# Peak response of an undamped suspension to a single-hump shock

## Statement

A proof mass hangs on a linear, undamped suspension of angular frequency $\omega_0$. Its displacement relative to the frame is $z$, the acceleration of the frame along the same axis is $a(t)$, and

$$\ddot z+\omega_0^2 z=-a(t),\qquad z(0)=\dot z(0)=0 .$$

The pulse has finite duration and a single hump: $a\ge 0$, it vanishes before $t=0$ and after the pulse, it never decreases before its maximum, and it never increases afterwards. Flat tops and jumps are allowed. Let $a_0$ be the largest value of $a$ and $\Delta v=\int a\,dt$ the velocity change of the frame. Then, during the pulse and after it,

$$\boxed{\;|z(t)|\le \min\!\left(\frac{2a_0}{\omega_0^2},\ \frac{\Delta v}{\omega_0}\right)\;}$$

The limit is two-sided: it holds for excursions in both directions. For a pulse of negative sign, reverse the axis and use the magnitudes of the peak and of the velocity change. The velocity limit $\Delta v/\omega_0$ is the lower one when $\Delta v/a_0<2/\omega_0$; the acceleration limit $2a_0/\omega_0^2$ is the lower one when $\Delta v/a_0>2/\omega_0$.

Both proofs use $x=-z$, so that $\ddot x+\omega_0^2x=a(t)$ with $x(0)=\dot x(0)=0$.

## Derivation 1: superposition and slicing by level

The solution that starts from rest is

$$x(t)=\frac1{\omega_0}\int_0^t a(s)\sin\omega_0(t-s)\,ds .$$

Differentiation gives $\dot x=\int_0^t a(s)\cos\omega_0(t-s)\,ds$ and then $\ddot x=a-\omega_0^2x$ wherever $a$ is continuous, and both initial values are zero.

**Velocity limit.** Since $|\sin|\le1$ and $a\ge0$,

$$|x(t)|\le\frac1{\omega_0}\int_0^t a(s)\,ds\le\frac{\Delta v}{\omega_0}.$$

**Acceleration limit.** Slice the pulse horizontally. With $\mathbf 1$ equal to 1 where its condition holds and 0 elsewhere,

$$a(s)=\int_0^{a_0}\mathbf 1[a(s)>\lambda]\,d\lambda .$$

Because the pulse has a single hump, the times with $a(s)>\lambda$ form one interval. Let $p\le q$ be the ends of the part of it that lies before $t$; both depend on $\lambda$ and $t$, and $p=q$ if that part is empty. The integrand is bounded and the ranges are finite, so the order of integration may be exchanged:

$$x(t)=\frac1{\omega_0}\int_0^{a_0}\!d\lambda\int_p^q\sin\omega_0(t-s)\,ds
=\frac1{\omega_0^2}\int_0^{a_0}\bigl[\cos\omega_0(t-q)-\cos\omega_0(t-p)\bigr]d\lambda .$$

The bracket lies between $-2$ and $2$ for each $\lambda$. Hence $|x(t)|\le2a_0/\omega_0^2$. Together the two limits prove the statement.

## Derivation 2: distances in the phase plane

This route uses the equation of motion without its solution. Let the pulse be piecewise continuously differentiable with finitely many jumps.

**Velocity limit.** Let $R=\sqrt{\dot x^2+\omega_0^2x^2}$ be the distance from the origin of the plane $(\omega_0x,\dot x)$. The equation of motion gives

$$\frac{d}{dt}\,\frac{R^2}{2}=\dot x\,(\ddot x+\omega_0^2x)=a\,\dot x .$$

To avoid dividing by zero at $R=0$, take $R_\varepsilon=\sqrt{R^2+\varepsilon^2}$ with $\varepsilon>0$. Then $\dot R_\varepsilon=a\dot x/R_\varepsilon\le a$. Integration from rest and $\varepsilon\to0$ give $R(t)\le\Delta v$. Since $\omega_0|x|\le R$, the velocity limit follows.

**Acceleration limit.** Measure the distance from the momentary equilibrium $x=a/\omega_0^2$ instead:

$$u=\omega_0x-\frac{a}{\omega_0},\qquad \rho=\sqrt{u^2+\dot x^2}.$$

Between jumps $\dot u=\omega_0\dot x-\dot a/\omega_0$ and $\ddot x=-\omega_0u$, so the rotation terms cancel:

$$\frac{d\rho^2}{dt}=-\frac{2u\,\dot a}{\omega_0}.$$

With $\rho_\varepsilon=\sqrt{\rho^2+\varepsilon^2}$ this gives $|\dot\rho_\varepsilon|\le|\dot a|/\omega_0$. At a jump of $a$ by $\Delta a$, $x$ and $\dot x$ are continuous and $u$ shifts by $-\Delta a/\omega_0$; by the triangle inequality $\rho$ changes by at most $|\Delta a|/\omega_0$. Before the pulse $\rho=0$. Therefore

$$\rho(t)\le\frac{V(t)}{\omega_0},$$

where $V(t)$ is the sum of all rises and falls of $a$ up to time $t$, jumps included. For a single hump

$$V=a(t)\ \text{ on the rise},\qquad V=2a_0-a(t)\ \text{ on the fall and after the pulse}.$$

Since $|u|\le\rho$, the displacement satisfies $(a-V)/\omega_0^2\le x\le(a+V)/\omega_0^2$. Insertion of $V$ gives

$$0\le x\le\frac{2a(t)}{\omega_0^2}\ \text{ on the rise},\qquad
-\frac{2\,[a_0-a(t)]}{\omega_0^2}\le x\le\frac{2a_0}{\omega_0^2}\ \text{ from the maximum on}.$$

Both ranges lie within $|x|\le2a_0/\omega_0^2$. At jump times the same limit follows from the continuity of $x$. This completes the second proof.

## The constants cannot be lowered

A rectangular pulse of height $a_0$ that lasts at least $\pi/\omega_0$ gives $x=(a_0/\omega_0^2)(1-\cos\omega_0t)$ while it acts. At $t=\pi/\omega_0$ this equals $2a_0/\omega_0^2$, so the acceleration limit is attained.

For a rectangular pulse of duration $\tau<\pi/\omega_0$, the motion after the pulse is

$$x(t)=\frac{2a_0}{\omega_0^2}\sin\frac{\omega_0\tau}{2}\,\sin\omega_0\!\left(t-\frac{\tau}{2}\right).$$

Its amplitude divided by $\Delta v/\omega_0=a_0\tau/\omega_0$ is $\sin(\omega_0\tau/2)/(\omega_0\tau/2)$, which tends to 1 as $\tau\to0$. No smaller constant can therefore replace the 1 in the velocity limit.

The single hump is needed for the acceleration limit. Two rectangular pulses of height $a_0$ and duration $\pi/\omega_0$, separated by a gap of $\pi/\omega_0$, produce $x=4a_0/\omega_0^2$ at the end of the second one.

## Example: gyroscope under a package test pulse

Model the proof mass of a polysilicon gyroscope as one undamped mode at 20 kHz along the shock axis. The package passes a pulse of duration $T=$ 0.1 ms to the frame. The pulse is assumed to be a half sine, $a=a_0\sin(\pi t/T)$, with an assumed peak $a_0=$ 20000 m/s². The numbers below are those of this model.

The velocity change is $\Delta v=2a_0T/\pi=$ 1.27 m/s. The two limits are

| Limit | Value |
|---|---|
| $2a_0/\omega_0^2$ | 2.53 µm |
| $\Delta v/\omega_0$ | 10.1 µm |

The acceleration limit governs, so $|z|$ cannot exceed 2.53 µm. For a half sine the two limits coincide at $T=\pi/\omega_0$, here 0.0250 ms.

The solution for this pulse checks the limit. Here $\omega_0T=4\pi$, and with $\theta=\pi t/T$ the superposition integral gives, during the pulse,

$$x=\frac{16\,a_0}{15\,\omega_0^2}\left(\sin\theta-\tfrac14\sin4\theta\right).$$

The velocity vanishes where $\cos\theta=\cos4\theta$, which inside the pulse means $\theta=2\pi/5,\ 2\pi/3,\ 4\pi/5$. The largest value of $|x|$ occurs at the first of these:

$$|z|_{\max}=\frac{4a_0}{3\omega_0^2}\sin\frac{2\pi}{5}.$$

This is 1.61 µm, or 0.634 of the limit. After the pulse the mass oscillates with the smaller amplitude $8a_0/(15\omega_0^2)$, which is 0.675 µm.

The largest displacement caused by a half-sine pulse is compared with the lower of the two limits as the duration $T$ varies, with the mode held at 20 kHz and the peak acceleration at 20000 m/s². For short pulses the displacement closely follows the velocity limit. It reaches its maximum beyond $T=\pi/\omega_0$, still below the acceleration limit, and then falls away from that limit as the pulse lengthens over the range shown.

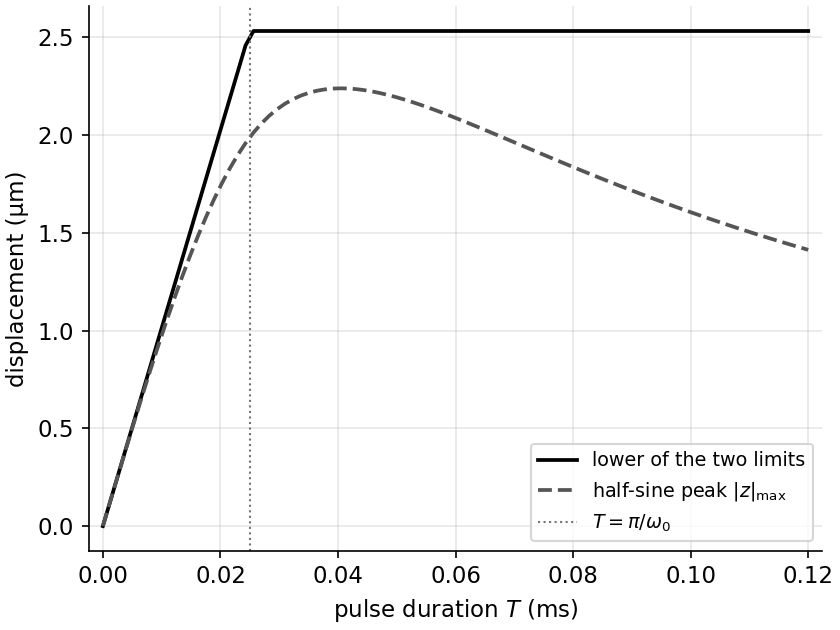

## What each route assumes

Both routes assume a linear restoring force, a start from rest, and a one-signed pulse of finite duration. In both, the velocity limit does not use the single hump; the acceleration limit does.

**Derivation 1** further assumes

- superposition with the undamped sine kernel, whose integral supplies the two cosines;
- a bounded, integrable pulse, with no condition on its derivative;
- that the times above each level form one interval, which is how the single hump enters.

**Derivation 2** further assumes

- a piecewise continuously differentiable pulse with finitely many jumps;
- that the rises and falls of $a$ add up to $2a_0$, which is how the single hump enters.

Derivation 2 does not need the absence of damping. With a term $2\zeta\omega_0\dot x$, $\zeta\ge0$, added to the left side of the equation for $x$, its two balances become

$$\frac{d}{dt}\frac{R^2}{2}=a\dot x-2\zeta\omega_0\dot x^2,\qquad
\frac{d\rho^2}{dt}=-\frac{2u\dot a}{\omega_0}-4\zeta\omega_0\dot x^2 .$$

The added terms are never positive, so the upper bounds on $R$ and $\rho$ remain, and the boxed limit also holds for a viscously damped suspension.